# Bond-charge potentials and force constants from compression data

## The readings and the model

**Lecturer:** Two model crystals with the diamond structure, S and G, stand in for silicon and germanium. The table gives their cubic lattice parameter $a$ under hydrostatic pressure $P$. The readings are made for this exercise and rounded to the nearest 0.001 Å.

| $P$ (GPa) | $a$ of S (Å) | $a$ of G (Å) |
|---|---|---|
| 0 | 5.427 | 5.658 |
| 2 | 5.391 | 5.610 |
| 4 | 5.358 | 5.566 |
| 6 | 5.326 | 5.524 |
| 8 | 5.296 | 5.486 |

Take each lattice to be static and to keep its structure at these pressures. Its energy is a sum over nearest-neighbour bonds of the Borkman–Parr potential

$$W(R)=W_0+\frac{W_1}{R}+\frac{W_2}{R^2},\qquad W_1<0,\quad W_2>0, \tag{1}$$

where $R$ is the bond length. We want $W_1$, $W_2$, the force constant and the bulk modulus of each crystal, with uncertainties. Then we decide whether the two force constants follow an inverse-cube law in the bond length.

**Student:** Three constants can match the value, position and curvature of a smooth minimum with positive curvature. Why should I choose these powers of $R$?

**Lecturer:** They follow from the premises of the bond-charge model. Treat each bond as a neutral unit with a charge $-qe$ at its midpoint and $+qe/2$ at each end, where $e$ is the elementary charge, and leave out the interactions between units. In units of $q^2e^2/(4\pi\varepsilon_0R)$, the two ends repel with energy $1/4$, and each end attracts the midpoint with energy $-1$. Take the kinetic energy to be $q$ times the lowest level of an electron of mass $m_e$ in a one-dimensional box of length $\nu R$. If the numbers $q$ and $\nu$ stay fixed during compression, the two energies have the form of (1), with

$$W_1=-M\frac{q^2e^2}{4\pi\varepsilon_0},\quad M=\frac74,\qquad W_2=\frac{q\pi^2\hbar^2}{2m_e\nu^2}. \tag{2}$$

## What the potential predicts

**Student:** That exchanges two unknowns for two others. What does it predict?

**Lecturer:** Differentiate. The condition $W'=-W_1/R^2-2W_2/R^3=0$ puts the minimum at $R_e=-2W_2/W_1$. The $j$th derivative is

$$W^{(j)}(R)=(-1)^j\left[\frac{j!\,W_1}{R^{j+1}}+\frac{(j+1)!\,W_2}{R^{j+2}}\right],$$

and inserting $W_2=-W_1R_e/2$ gives

$$W^{(j)}(R_e)=(-1)^{j+1}\,\frac{j!\,(j-1)}{2}\,\frac{W_1}{R_e^{\,j+1}}.$$

For $j=2$ this is the force constant $k_e=W''(R_e)$, so

$$k_eR_e^3=-W_1,\qquad k_eR_e^4=2W_2. \tag{3}$$

For $j=3$ and $j=4$ the derivatives are $6W_1/R_e^4$ and $-36W_1/R_e^5$. The parameters then cancel from the ratios

$$g_3\equiv\frac{R_eW^{(3)}(R_e)}{k_e}=-6,\qquad g_4\equiv\frac{R_e^2W^{(4)}(R_e)}{k_e}=36. \tag{4}$$

**Student:** I can compute $k_eR_e^3$ for any bond and call it $-W_1$. Equation (3) cannot fail.

**Lecturer:** For a single bond it is a conversion between parameters. It becomes the Badger-type law $k_e\propto R_e^{-3}$ under an additional hypothesis, that $W_1$ is the same throughout a family of bonds. By (2), that means a common bond charge $q$. So there are two separate things to test: the shape of each well, through (4), and the constancy of $W_1$ from S to G.

## From the bond to the crystal

**Student:** The readings are pressures, and a tetrahedral crystal can resist bending as well as stretching. How do you separate the two?

**Lecturer:** Compression that keeps the diamond structure scales all distances together and leaves the angles tetrahedral. A bending energy that vanishes at those angles therefore contributes nothing. The cubic cell holds 8 atoms with four bonds each, and every bond is shared by two atoms, which makes 16 bonds. With $R=\sqrt3\,a/4$, the volume per bond is

$$v=\frac{a^3}{16}=\frac{4R^3}{3\sqrt3}.$$

Since $dv/dR=4R^2/\sqrt3$, the pressure and the bulk modulus are

$$P=-\frac{dW}{dv}=-\frac{\sqrt3\,W'(R)}{4R^2},\qquad B=-v\frac{dP}{dv}=-\frac R3\frac{dP}{dR}. \tag{5}$$

At zero pressure $W'=0$, so $dP/dR=-\sqrt3\,k_e/(4R_e^2)$ and

$$B_0=\frac{k_e}{4\sqrt3\,R_e}=-\frac{W_1}{4\sqrt3\,R_e^4}. \tag{6}$$

A family with constant $W_1$ thus has $B_0\propto R_e^{-4}$. Inserting (1) into (5), with $x=R/R_e$, gives the equation of state

$$P=3B_0\,\frac{1-x}{x^5}. \tag{7}$$

## The inversion

**Student:** Equation (7) is nonlinear in $R_e$. Do I have to guess starting values and iterate?

**Lecturer:** A change of variable removes the need. From each reading form

$$z\equiv\frac{4}{\sqrt3}PR^5=-R^3W'(R).$$

For the potential (1) this equals $W_1R+2W_2=W_1(R-R_e)$, so

$$R=R_e+bz,\qquad b=\frac1{W_1}. \tag{8}$$

The points $(z,R)$ lie on a straight line with intercept $R_e$ and slope $1/W_1$. The constant $W_0$ has dropped out in the differentiation, so these readings cannot determine it. The transformed data are:

| $P$ (GPa) | $R$ of S (Å) | $z$ of S (eV Å²) | $R$ of G (Å) | $z$ of G (eV Å²) |
|---|---|---|---|---|
| 0 | 2.3500 | 0 | 2.4500 | 0 |
| 2 | 2.3344 | 1.998 | 2.4292 | 2.439 |
| 4 | 2.3201 | 3.876 | 2.4101 | 4.689 |
| 6 | 2.3062 | 5.642 | 2.3920 | 6.772 |
| 8 | 2.2932 | 7.313 | 2.3755 | 8.723 |

Let $X$ be the matrix with rows $(1,z_i)$, let $\mathbf R$ be the column of bond lengths, and let $\theta$ be the column $(R_e,b)$. Unweighted least squares requires $X^T(\mathbf R-X\theta)=0$, which gives

$$\theta=A\mathbf R,\qquad A=(X^TX)^{-1}X^T. \tag{9}$$

The slopes yield $W_1=$ -129.0 eV Å for S and -117.0 eV Å for G.

## How the errors carry through

**Student:** You put $R^5$ into the abscissa. An error in a reading now moves both coordinates, so I cannot use the error formula for a line with known abscissae.

**Lecturer:** We derive one that includes both movements. Model the rounding errors as independent and uniformly distributed over one rounding step $\Delta$. Each then has variance $\Delta^2/12$, so the standard deviation of a bond length is

$$\sigma_R=\frac{\sqrt3}{4}\frac{\Delta}{\sqrt{12}}=\frac\Delta8,$$

or 0.000125 Å. At fixed pressure an error $\delta R_i$ produces $\delta z_i=5z_i\,\delta R_i/R_i$. The point moves relative to the line by $\delta R_i-b\,\delta z_i=h_i\,\delta R_i$, where

$$h_i=1-\frac{5bz_i}{R_i}.$$

Because $b$ is negative, compression magnifies the error. The factor rises from 1 at zero pressure to 1.12 for S and 1.16 for G at the last reading.

Now vary the least-squares condition:

$$\delta X^T(\mathbf R-X\theta)+X^T(\delta\mathbf R-\delta X\,\theta-X\,\delta\theta)=0.$$

The first term is an error times a residual, so it is of second order when the model holds. To first order, $\delta\theta=AH\,\delta\mathbf R$, where $H$ is the diagonal matrix of the $h_i$. The covariance matrix of the parameters is therefore

$$C=\sigma_R^2\,AH^2A^T. \tag{10}$$

**Student:** Then I add the errors of $R_e$ and $W_1$ in quadrature to get that of $k_e$.

**Lecturer:** That would omit their correlation. The correlation coefficient of intercept and slope is -0.81 for S and -0.81 for G. Every quantity we want is a constant times a power of $R_e$ or of $Q_p=|W_1|R_e^{\,p}$, and

$$\delta\ln Q_p=-W_1\,\delta b+p\,\frac{\delta R_e}{R_e}.$$

The relative standard deviation $s_p$ of $Q_p$ follows by squaring and averaging:

$$s_p^2=W_1^2C_{bb}-\frac{2pW_1}{R_e}C_{Rb}+\frac{p^2}{R_e^2}C_{RR}. \tag{11}$$

By (3) and (6), take $p=0$ for $W_1$, $p=1$ for $W_2$, $p=-3$ for $k_e$ and $p=-4$ for $B_0$. Equation (2) gives $q\propto Q_0^{1/2}$ and $\nu\propto Q_2^{-1/4}$, so their relative errors are $s_0/2$ and $s_2/4$.

**Student:** You are still trusting the pressures. What if the gauge reads high throughout?

**Lecturer:** Let every stated pressure be $1+\epsilon$ times the true one. Every $z_i$ acquires that factor, so the line remains straight, its intercept is unchanged, and its slope is divided by $1+\epsilon$. Every $Q_p$ is multiplied by $1+\epsilon$, and the residuals give no sign of it. In the table, each $\pm$ is one standard deviation from rounding, and the last column is the first-order relative shift from the gauge.

| Quantity | S | G | Gauge shift |
|---|---|---|---|
| $R_e$ (Å) | 2.34996 ± 0.00010 | 2.45004 ± 0.00010 | 0 |
| $W_1$ (eV Å) | -129.04 ± 0.38 | -116.98 ± 0.27 | $\epsilon$ |
| $W_2$ (eV Å²) | 151.62 ± 0.44 | 143.30 ± 0.32 | $\epsilon$ |
| $k_e$ (N/m) | 159.3 ± 0.5 | 127.4 ± 0.3 | $\epsilon$ |
| $B_0$ (GPa) | 97.86 ± 0.30 | 75.07 ± 0.18 | $\epsilon$ |
| $q$ | 2.263 ± 0.003 | 2.155 ± 0.002 | $\epsilon/2$ |
| $\nu$ | 0.7491 ± 0.0005 | 0.7519 ± 0.0004 | $-\epsilon/4$ |

Assume that $\epsilon$ is independent of the rounding and has a standard deviation $\sigma_\epsilon$ of 1.0%. For $W_1$ of S, the rounding contributes 0.30% and the total is 1.04%, so the gauge is the larger source of error.

**Student:** The intercept of S is good to 0.0043%. Why is the slope so much worse, even with a correct gauge?

**Lecturer:** It is measured from the change in bond length, which for S is 2.4% of the length itself. A line through the first and last readings has $b=(R_{\rm last}-R_{\rm first})/z_{\rm last}$, with relative error

$$\frac{\sigma_R\sqrt{1+h_{\rm last}^2}}{R_{\rm first}-R_{\rm last}}.$$

That is 0.33%, and using all five readings lowers it to 0.30%.

**Student:** Both values of $q$ exceed 2. Have we found more than an electron pair in a single bond?

**Lecturer:** The readings determine the product $Mq^2$. The value $M=7/4$ came from our premise of separate neutral units, and $M=$ 2.24 would give $q=2$ for S with the same fit. So $q$ is a parameter of the model, defined once $M$ is chosen. A common $M$ cancels from the ratio $q_{\rm G}/q_{\rm S}$, which is 0.952.

## Testing the shape of the well

**Student:** You imposed a straight line, so you imposed $g_3=-6$. Can the readings contradict it?

**Lecturer:** Yes, through curvature. Take any smooth bond potential with a minimum at $R_e$ and $k_e>0$, and put $u=(R-R_e)/R_e$. Its Taylor series gives

$$W'=k_eR_e\left(u+\frac{g_3}{2}u^2+\frac{g_4}{6}u^3+\dots\right).$$

Multiplying by $-R_e^3(1+u)^3$,

$$z=-k_eR_e^4\left[u+\frac{g_3+6}{2}u^2+\frac{18+9g_3+g_4}{6}u^3+\dots\right]. \tag{12}$$

Both nonlinear terms shown vanish for the values in (4). Inverting the series through second order gives

$$R=R_e+bz+cz^2,\qquad b=-\frac1{k_eR_e^3},\qquad g_3=-6-\frac{2cR_e}{b^2}. \tag{13}$$

Add a column $z_i^2$ to $X$ and use (9) again, leaving out cubic and higher terms. Under the hypothesis being tested, $c$ is itself of the order of the errors. To first order we can then keep the same $H$ in (10), and the standard deviation of $g_3$ is $2R_e\sqrt{C_{cc}}/b^2$. The gauge factor cancels from $c/b^2$.

The fits give $g_3=$ -5.5 ± 0.8 for S and -5.7 ± 0.5 for G. Each is within one standard deviation of $-6$.

**Student:** What does that say about the bulk modulus?

**Lecturer:** It fixes the pressure derivative. From (5),

$$\frac{dB}{dP}=-\frac13\left(1+R\,\frac{d^2P/dR^2}{dP/dR}\right).$$

At $R_e$, differentiating $P\propto W'/R^2$ twice shows that the second term in the bracket is $g_3-4$. Hence

$$B_0'\equiv\left.\frac{dB}{dP}\right|_{P=0}=1-\frac{g_3}{3}.$$

The potential (1) requires $B_0'=3$ whatever $W_1$ and $W_2$ are. The readings give 2.84 ± 0.28 for S and 2.91 ± 0.17 for G.

**Student:** And have we confirmed $g_4=36$ as well?

**Lecturer:** We have not fitted it. With $g_3=-6$, equation (12) displaces a point from the line by $-R_e(g_4-36)u^3/6$ at leading order. At the largest compression, the last reading of G, this reaches one standard deviation $h\sigma_R$ when $|g_4-36|$ is about 13. A smaller departure shifts every point by less than its standard deviation.

## Testing the inverse-cube law

**Student:** Both wells pass the shape test. Shouldn't the inverse-cube law follow?

**Lecturer:** It needs the second hypothesis, a common $W_1$. With that hypothesis, (6) and the modulus of S would predict 82.8 GPa for G, whereas the fit gives 75.1 GPa. To attach an uncertainty to the disagreement, define an exponent $n$ by $k_e\propto R_e^{-n}$ for this pair. By (3),

$$n=3+\frac1\Lambda\ln\frac{W_{1,\rm S}}{W_{1,\rm G}},\qquad \Lambda=\ln\frac{R_{e,\rm G}}{R_{e,\rm S}}. \tag{14}$$

Varying both the logarithm and $\Lambda$ gives

$$\delta n=\frac{\delta\ln Q_{n-3,\rm S}-\delta\ln Q_{n-3,\rm G}}{\Lambda},$$

where the index $n-3$ is held at its fitted value. A gauge error common to both crystals cancels. Their rounding errors are independent, so (11) gives

$$\sigma_n=\frac{\sqrt{s_{n-3,\rm S}^2+s_{n-3,\rm G}^2}}{\Lambda}.$$

Here $\Lambda=$ 0.0417, so relative errors are multiplied by about 24. The result is $n=$ 5.35 ± 0.09, which lies 27 standard deviations above 3.

**Student:** Suppose the crystals were measured with different gauges. And the two values of $\nu$ are closer than those of $q$, so why not hold $\nu$ constant instead?

**Lecturer:** Two independent gauges add $2\sigma_\epsilon^2/\Lambda^2$ to $\sigma_n^2$, raising $\sigma_n$ to 0.35. The exponent is still more than five standard deviations above 3.

A common $\nu$ would fix $|W_1|R_e^2$ and give $n=5$. The fitted exponent lies 4.1 standard deviations from 5 with a shared gauge and 1.0 with separate gauges. At a threshold of three standard deviations, your proposal is rejected in the first case and survives in the second. A common $q$ is rejected in both.

**Student:** Could the difference in $W_1$ come from forcing a straight line through slightly curved data?

**Lecturer:** The fit (13) leaves the curvature free and still measures $k_eR_e^3=-1/b$. It gives 129.8 ± 1.3 eV Å for S and 117.5 ± 0.9 eV Å for G. The errors have grown, but with a shared gauge the difference remains more than five times its standard deviation.

The difference in $W_1$ shows directly in the straight-line fits (8). The figure plots $R-R_e$ against $z$ for the readings from 0 to 8 GPa, with each crystal's fitted $R_e$ subtracted, so that a common $W_1$ would put both sets of points on one line. Each set is straight, as the potential (1) requires, but the slope $1/W_1$ is 10% larger in magnitude for G than for S.

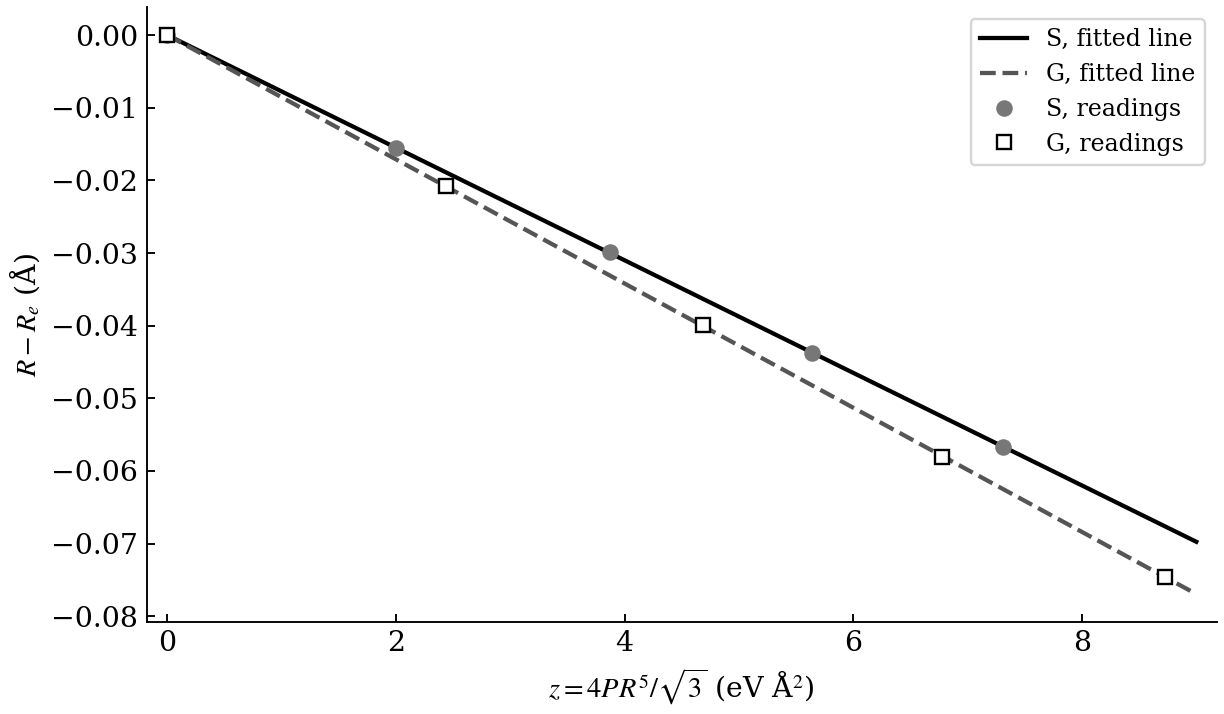

**Student:** Then I will give the inverse-cube law an offset, $k_e=K/(R_e-d)^3$, with $K$ and $d$ common to both crystals.

**Lecturer:** With $\rho=(k_{e,\rm S}/k_{e,\rm G})^{1/3}$, the solution is

$$d=\frac{\rho R_{e,\rm S}-R_{e,\rm G}}{\rho-1},$$

or 1.1 Å. You have fitted two constants to two force constants, so a test would take a third crystal. Your law also implies $-W_1=KR_e^3/(R_e-d)^3$, which varies with $R_e$ when $d\ne0$. It gives up the constant bond charge from which we derived the inverse cube.

## Silicon, germanium and the generating values

**Student:** The readings were made up. What can I conclude about silicon and germanium themselves?

**Lecturer:** You can derive a condition on their bond lengths. A cubic crystal has $B_0=(C_{11}+2C_{12})/3$, where $C_{11}$ and $C_{12}$ now denote elastic constants. The compiled values for Si are 165.64 and 63.94 GPa (Oses 2018), and those for Ge are 129 and 48 GPa (Råsander 2015). They give bulk moduli of 97.8 and 75.0 GPa. Taking these as the static moduli in (6),

$$\frac{W_{1,\rm Ge}}{W_{1,\rm Si}}=\frac{B_{0,\rm Ge}}{B_{0,\rm Si}}\left(\frac{R_{e,\rm Ge}}{R_{e,\rm Si}}\right)^4.$$

A common $W_1$ would require the Ge bond to be 1.069 times as long as the Si bond. A relative error in the ratio of the moduli enters this number with weight $1/4$. Our model crystals have a length ratio of 1.043, which is smaller, and their moduli are within one percent of the compiled ones. That is why G has the smaller $|W_1|$.

**Student:** Is that agreement of the moduli evidence for the potential?

**Lecturer:** No, it was built in. I made the readings by solving (7) and rounding, with assumed values $R_e=$ 2.35 Å and $W_1=$ −129 eV Å for S, and $R_e=$ 2.45 Å and $W_1=$ −117 eV Å for G, and with no gauge error. The inferred parameters belong to these model crystals, and the inversion recovers all four generating values within the standard deviations given by (10) and (11).